The two-centre LCAO secular problem with overlap

One electron moves in the field of two fixed nuclei A and B. Its Hamiltonian Ĥ is real, Hermitian, independent of spin and bounded below. The wave function is sought as a linear combination of atomic orbitals (LCAO), one on each centre:

ψ = cA χA + cB χB.

The orbitals are real, normalised and linearly independent, and their matrix elements are finite. We define the on-site energies, the resonance integral and the overlap by

αA = ⟨χA|Ĥ|χA⟩,  αB = ⟨χB|Ĥ|χB⟩,  β = ⟨χA|Ĥ|χB⟩,  S = ⟨χA|χB⟩.

The Cauchy–Schwarz inequality gives |S| < 1. Reversing the sign of χB reverses both β and S, and we choose this sign so that 0 ≤ S < 1. The Hamiltonian matrix 𝐇 has diagonal elements αA, αB and off-diagonal element β; the overlap matrix 𝐒 has diagonal elements 1 and off-diagonal element S. Both are real and symmetric, so the coefficients are taken real.

Problem 1. The secular equation

Find the condition for the energy expectation value to be stationary with respect to cA and cB. Show that its two roots are real, that they enclose both on-site energies, and that the lower one is an upper bound to the ground-state energy of Ĥ.

Solution. The expectation value is the quotient N/D, with

N = ⟨ψ|Ĥ|ψ⟩ = αA cA² + αB cB² + 2β cA cB,
D = ⟨ψ|ψ⟩ = cA² + cB² + 2S cA cB.

The denominator equals (cA + S cB)² + (1 − S²)cB² and is positive for every nonzero pair of coefficients. Call the stationary value E. The derivative of N/D with respect to either coefficient c vanishes when ∂N/∂c = E ∂D/∂c, which gives

(αA − E)cA + (β − ES)cB = 0,
(β − ES)cA + (αB − E)cB = 0.   (1)

A nonzero solution requires det(𝐇 − E𝐒) = 0, that is,

(αA − E)(αB − E) = (β − ES)².   (2)

Conversely, multiplying the two equations (1) by cA and cB and adding them gives N = ED. Each root of (2) is therefore the energy of the function that belongs to it.

To locate the roots, consider P(E) = (αA − E)(αB − E) − (β − ES)². This is a parabola with positive leading coefficient 1 − S², and

P(αA) = −(β − αA S)² ≤ 0,  P(αB) = −(β − αB S)² ≤ 0.

An upward parabola that takes a nonpositive value has real roots, and it is nonpositive between them and positive outside. With the roots ordered as E₁ ≤ E₂, it follows that

E₁ ≤ min(αA, αB),  E₂ ≥ max(αA, αB).

Finally, E₁ is the expectation value of Ĥ in a trial function. By the variational principle it cannot lie below the ground-state energy.

Problem 2. The roots and the zero of energy

Solve (2) for arbitrary αA and αB. Determine how the parameters and the roots change when a constant C is added to Ĥ. For αB > αA, find the level shifts to second order in β and S.

Solution. Introduce the mean on-site energy, half the on-site difference, and a reduced resonance integral:

ᾱ = (αA + αB)/2,  δ = (αB − αA)/2,  γ = β − ᾱS.

With x = E − ᾱ we have (αA − E)(αB − E) = x² − δ² and β − ES = γ − xS. Equation (2) becomes

(1 − S²)x² + 2γSx − (γ² + δ²) = 0.

One quarter of its discriminant is γ²S² + (1 − S²)(γ² + δ²) = γ² + (1 − S²)δ². Writing W = √[γ² + (1 − S²)δ²], we obtain

E₁ = ᾱ − (γS + W)/(1 − S²),
E₂ = ᾱ − (γS − W)/(1 − S²).   (3)

The levels are separated by 2W/(1 − S²). Their midpoint is displaced from ᾱ by −γS/(1 − S²), which is upward when γ < 0 and S > 0.

Replacing Ĥ by Ĥ + C replaces 𝐇 by 𝐇 + C𝐒, so that

αA → αA + C,  αB → αB + C,  β → β + CS.

The differences δ and γ are unchanged, and so is W. Both roots (3) move by C, and their separation stays the same. For S > 0 the resonance integral β can be given any value, of either sign, by a choice of the energy zero. The combination γ measures the coupling independently of that choice.

For the expansion, hold αB − αA > 0 fixed and let β and S tend to zero in proportion. For the root that tends to αA, write (2) as

E − αA = −(β − ES)²/(αB − E).

The right side is already of second order, so E may be replaced there by αA. The same argument applies to the root that tends to αB. To second order,

E₁ = αA − (β − αA S)²/(αB − αA),
E₂ = αB + (β − αB S)²/(αB − αA).

Each level is thus displaced through the coupling β − ES taken at its own unperturbed energy.

Problem 3. Two equivalent centres

Let αA = αB = α, so that γ = β − αS, and suppose γ < 0. Find the energies and the normalised orbitals. Compare the shifts of the two levels from α, and find the consequence for filling both levels.

Solution. Equation (2) now reads (α − E)² = (β − ES)², or α − E = ∓(β − ES). Solving each linear equation gives

E₊ = (α + β)/(1 + S),  E₋ = (α − β)/(1 − S).   (4)

At these roots β − E±S = γ/(1 ± S), which is nonzero. The first equation of (1) then reduces to cB = ±cA. The norm is D = 2cA²(1 ± S), and the normalised orbitals are

ψ± = (χA ± χB)/√[2(1 ± S)].   (5)

The subscript denotes the relative sign of the coefficients. Subtracting α from (4), we find the shifts Δ± = E± − α:

Δ₊ = (β − αS)/(1 + S),  Δ₋ = −(β − αS)/(1 − S).   (6)

Since γ < 0, the symmetric orbital ψ₊ lies below α and is called bonding; the antisymmetric orbital ψ₋ lies above α and is called antibonding. Hence E₊ = E₁ and E₋ = E₂, in agreement with (3) for δ = 0 and W = −γ. In the ratio of the magnitudes γ cancels:

|Δ₋|/|Δ₊| = (1 + S)/(1 − S).   (7)

For S > 0 the antibonding level rises by more than the bonding level falls, by a factor that the overlap fixes.

The asymmetry can be traced to the normalisation. The probability density is

ψ±² = (χA² + χB² ± 2χAχB)/[2(1 ± S)].

Its cross term integrates to the overlap population w± = ±S/(1 ± S), and the two atomic terms together integrate to 1 − w±. For S > 0, equation (4) can be written as E± = (1 − w±)α + w±(β/S), so that

Δ± = w±(β/S − α).

The same energy difference β/S − α enters both shifts. It is multiplied by S/(1 + S) in the bonding orbital and by −S/(1 − S), of larger magnitude, in the antibonding orbital.

The sum of the shifts is

Δ₊ + Δ₋ = −2γS/(1 − S²).   (8)

Consider a model of independent electrons in which α, β and S are fixed and the energy is the sum of the occupied levels. Two electrons of opposite spin in ψ₊ lower the energy by 2|Δ₊| relative to 2α. Four electrons fill both levels and raise it by −4γS/(1 − S²) relative to 4α. In this model two filled orbitals repel each other when S > 0, and the repulsion vanishes at S = 0.

Problem 4. An equivalent orthogonal model

For the equivalent centres of Problem 3, construct two orthonormal orbitals that span the same space as χA and χB and are interchanged when χA and χB are interchanged. Find their on-site energy and resonance integral. Compare the result with that of deleting S from (2) while keeping α and β.

Solution. The orbitals (5) are orthogonal and are not coupled by Ĥ, because ⟨χA + χB|χA − χB⟩ = 1 − S + S − 1 = 0 and ⟨χA + χB|Ĥ|χA − χB⟩ = α − β + β − α = 0. The combinations

uA = (ψ₊ + ψ₋)/√2 = pχA + qχB,
uB = (ψ₊ − ψ₋)/√2 = qχA + pχB

are therefore orthonormal and have the required symmetry. Their coefficients are

p = ½[1/√(1 + S) + 1/√(1 − S)],
q = ½[1/√(1 + S) − 1/√(1 − S)].

The matrix with diagonal elements p and off-diagonal elements q has eigenvalues 1/√(1 ± S) on the vectors (1, ±1), on which 𝐒 has eigenvalues 1 ± S. It is thus the inverse square root of 𝐒, and the construction is Löwdin's symmetric orthogonalisation.

Since Ĥ is diagonal in the pair ψ±, the new matrix elements are the half sum and the half difference of the levels:

α′ = ⟨uA|Ĥ|uA⟩ = (E₊ + E₋)/2 = α − γS/(1 − S²),
β′ = ⟨uA|Ĥ|uB⟩ = (E₊ − E₋)/2 = γ/(1 − S²).   (9)

An orthogonal two-site model with these parameters has the levels α′ ± β′ = E±. They lie symmetrically about α′, and the asymmetry (7) is carried by the displacement of α′ from α. Under Ĥ → Ĥ + C the energy α′ moves by C and β′ is unchanged.

Deleting S from (2) while keeping α and β gives instead the levels α ± β. Their separation 2|β| becomes 2|β + CS| when the same Hamiltonian is referred to another energy zero. For overlapping orbitals this procedure yields a splitting that depends on a convention, whereas the splitting 2|β′| does not.

Problem 5. The matrix elements of H₂⁺

Take two fixed point protons a distance R apart and one nonrelativistic electron. In atomic units, with lengths in bohr and energies in hartree, the electronic Hamiltonian is

Ĥ = −½∇² − 1/rA − 1/rB,

where rA and rB are the distances of the electron from the protons. The repulsion 1/R of the protons is not included in Ĥ. Use the 1s orbitals of the free hydrogen atom,

χA = exp(−rA)/√π,  χB = exp(−rB)/√π,

and calculate S, α, β and γ as functions of R > 0.

Solution. Each orbital is an eigenfunction of its own atomic Hamiltonian with eigenvalue −½. Consequently

ĤχA = (−½ − 1/rB)χA,  ĤχB = (−½ − 1/rA)χB.

Define the positive integrals J = ⟨χA|1/rB|χA⟩ and K = ⟨χA|1/rA|χB⟩. Taking the scalar product of each equation with χA gives

α = −½ − J,  β = −S/2 − K,  γ = JS − K.   (10)

The energy of the free atom has cancelled from γ. Reflection in the plane midway between the protons shows that α is the same on both centres.

For S and K use the prolate spheroidal coordinates

ξ = (rA + rB)/R,  η = (rA − rB)/R,

with ξ ≥ 1 and −1 ≤ η ≤ 1. After integration over the azimuth about the axis, the volume element is (πR³/4)(ξ² − η²) dξ dη. The orbital product is χAχB = exp(−Rξ)/π, and rA = R(ξ + η)/2. The integral of exp(−Rξ) from 1 to ∞ is exp(−R)/R. Differentiating it with respect to R gives

∫₁^∞ ξ exp(−Rξ) dξ = exp(−R)(1/R + 1/R²),
∫₁^∞ ξ² exp(−Rξ) dξ = exp(−R)(1/R + 2/R² + 2/R³).

In the overlap, integration of ξ² − η² over η gives 2ξ² − 2/3, so that

S = (R³/4) ∫₁^∞ (2ξ² − 2/3) exp(−Rξ) dξ = exp(−R)(1 + R + R²/3).   (11)

In K, the factor 1/rA cancels the factor ξ + η of the volume element. What remains is ξ − η, whose integral over η is 2ξ:

K = R² ∫₁^∞ ξ exp(−Rξ) dξ = exp(−R)(1 + R).   (12)

For J use spherical coordinates about A. The density χA² is spherical, and by the shell theorem the average of 1/rB over a sphere of radius r is 1/R for r < R and 1/r for r > R. Therefore

J = (4/R) ∫₀^R r² exp(−2r) dr + 4 ∫_R^∞ r exp(−2r) dr.

The first term equals [1 − (1 + 2R + 2R²) exp(−2R)]/R and the second equals (1 + 2R) exp(−2R). Their sum is

J = 1/R − (1 + 1/R) exp(−2R).   (13)

Equations (10) to (13) determine the secular problem at every separation.

Problem 6. The order of the levels and the condition for binding

Show that γ < 0 for all R > 0, as Problem 3 requires. Then include the repulsion of the protons and compare the energies of the two states with that of a hydrogen atom and a proton at infinite separation.

Solution. Insert (11), (12) and (13) into γ = JS − K and multiply by R exp(3R):

R exp(3R) γ = (1 − 2R²/3) exp(2R) − (1 + 2R + 4R²/3 + R³/3).

In the power series of the first term on the right, the coefficient of Rⁿ is (2ⁿ/n!)[1 − n(n − 1)/6]. For n = 0, 1, 2 and 3 it equals 1, 2, 4/3 and 0. The first three terms cancel against the polynomial, leaving

R exp(3R) γ = −R³/3 − Σ [n(n − 1)/6 − 1](2R)ⁿ/n!,

where the sum runs over n ≥ 4. The series converges for every R, and each square bracket in it is positive. Hence γ < 0, and ψ₊ is the lower state at every separation.

For the electron the repulsion 1/R is a constant. By Problem 2 it moves both levels equally and leaves the shifts (6) unchanged. The total energies at fixed nuclei are

U± = E± + 1/R = −½ + Q + Δ±,   (14)

with

Q = 1/R − J = (1 + 1/R) exp(−2R).

Here −½ is the energy of the separated atom and proton, and Q is the electrostatic energy of a proton in the field of an undistorted 1s atom. Both Q and Δ₋ are positive, so U₋ lies above −½ at every R. The bonding state lies below −½ when |Δ₊| exceeds Q.

Problem 7. H₂⁺ at R = 2 bohr

Evaluate the integrals, the orbitals, the levels and their shifts at R = 2 bohr (1.058 Å). Compare the splitting with that obtained by deleting S, and decide whether the ion is bound at this separation. One hartree is 27.211 eV.

Solution. Equations (11) to (13) give

S = 0.5865,  J = 0.4725 hartree,  K = 0.4060 hartree.

From (10),

α = -0.9725 hartree,  β = -0.6992 hartree,  γ = -0.1289 hartree.

The normalised orbitals (5) are

ψ₊ = 0.5614 (χA + χB),  ψ₋ = 1.0996 (χA − χB),

with overlap populations w₊ = 0.370 and w₋ = -1.418. The electronic energies (4) are

E₊ = -1.0538 hartree,  E₋ = -0.6609 hartree.

Their shifts (6) from α are

Δ₊ = -0.0812 hartree = -2.21 eV,
Δ₋ = 0.3117 hartree = 8.48 eV.

The antibonding level rises (1 + S)/(1 − S) = 3.84 times as far as the bonding level falls. The midpoint of the two levels lies above α by half the sum (8), or 3.14 eV.

The equivalent orthogonal model (9) has α′ = -0.8573 hartree and β′ = -0.1965 hartree, and the splitting is

E₋ − E₊ = 2|β′| = 0.3929 hartree = 10.69 eV.

Deleting S would give 2|β| = 38.05 eV with the electronic Hamiltonian, and 2|β + S/R| = 22.10 eV with the repulsion of the protons included in it. These two values differ from each other, and each is more than twice the splitting obtained with overlap.

The electrostatic term is Q = 0.0275 hartree = 0.75 eV, which is smaller than |Δ₊|. The total energies (14) are

U₊ = -0.5538 hartree,  U₋ = -0.1609 hartree.

In this basis the antibonding state lies 9.23 eV above the separated atom and proton, and the bonding state lies 1.46 eV below them. The ratio of these two energies, (Δ₋ + Q)/(|Δ₊| − Q) = 6.31, exceeds the ratio (7) because Q adds to the rise of the upper state and subtracts from the fall of the lower one.

By the variational bound of Problem 1, the ground-state energy of Ĥ + 1/R cannot exceed U₊. With the protons fixed 2 bohr apart, H₂⁺ is therefore bound by at least 1.46 eV relative to a hydrogen atom and a proton.

A shallow well appears in the bonding curve alone when the total energies (14) in the fixed 1s basis, measured from the separated atom and proton, are plotted against R; its minimum lies somewhat beyond the marked separation of 2 bohr. The antibonding curve is repulsive throughout and lies farther above the electrostatic term Q than the bonding curve lies below it, by the factor (7). At the smallest separations shown, Q exceeds |Δ₊| and the bonding curve also rises above zero.

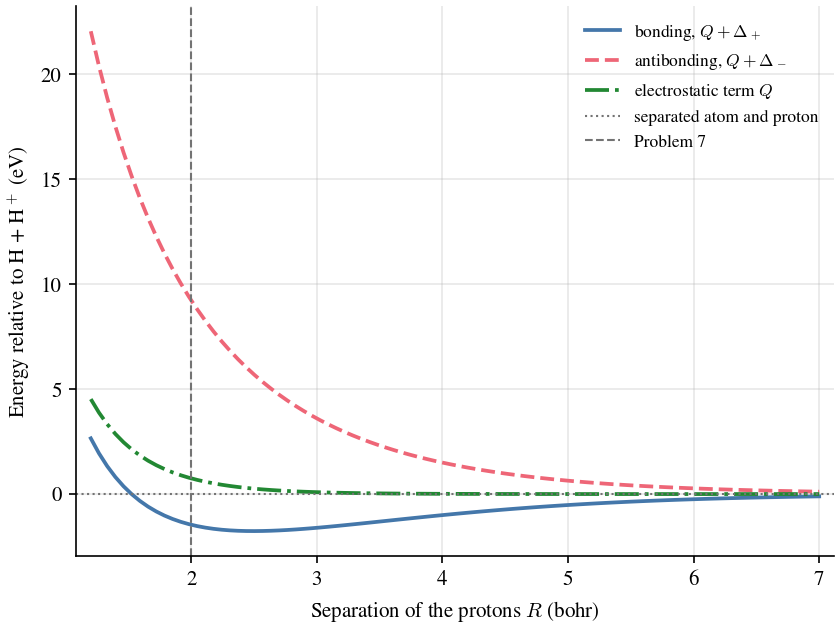

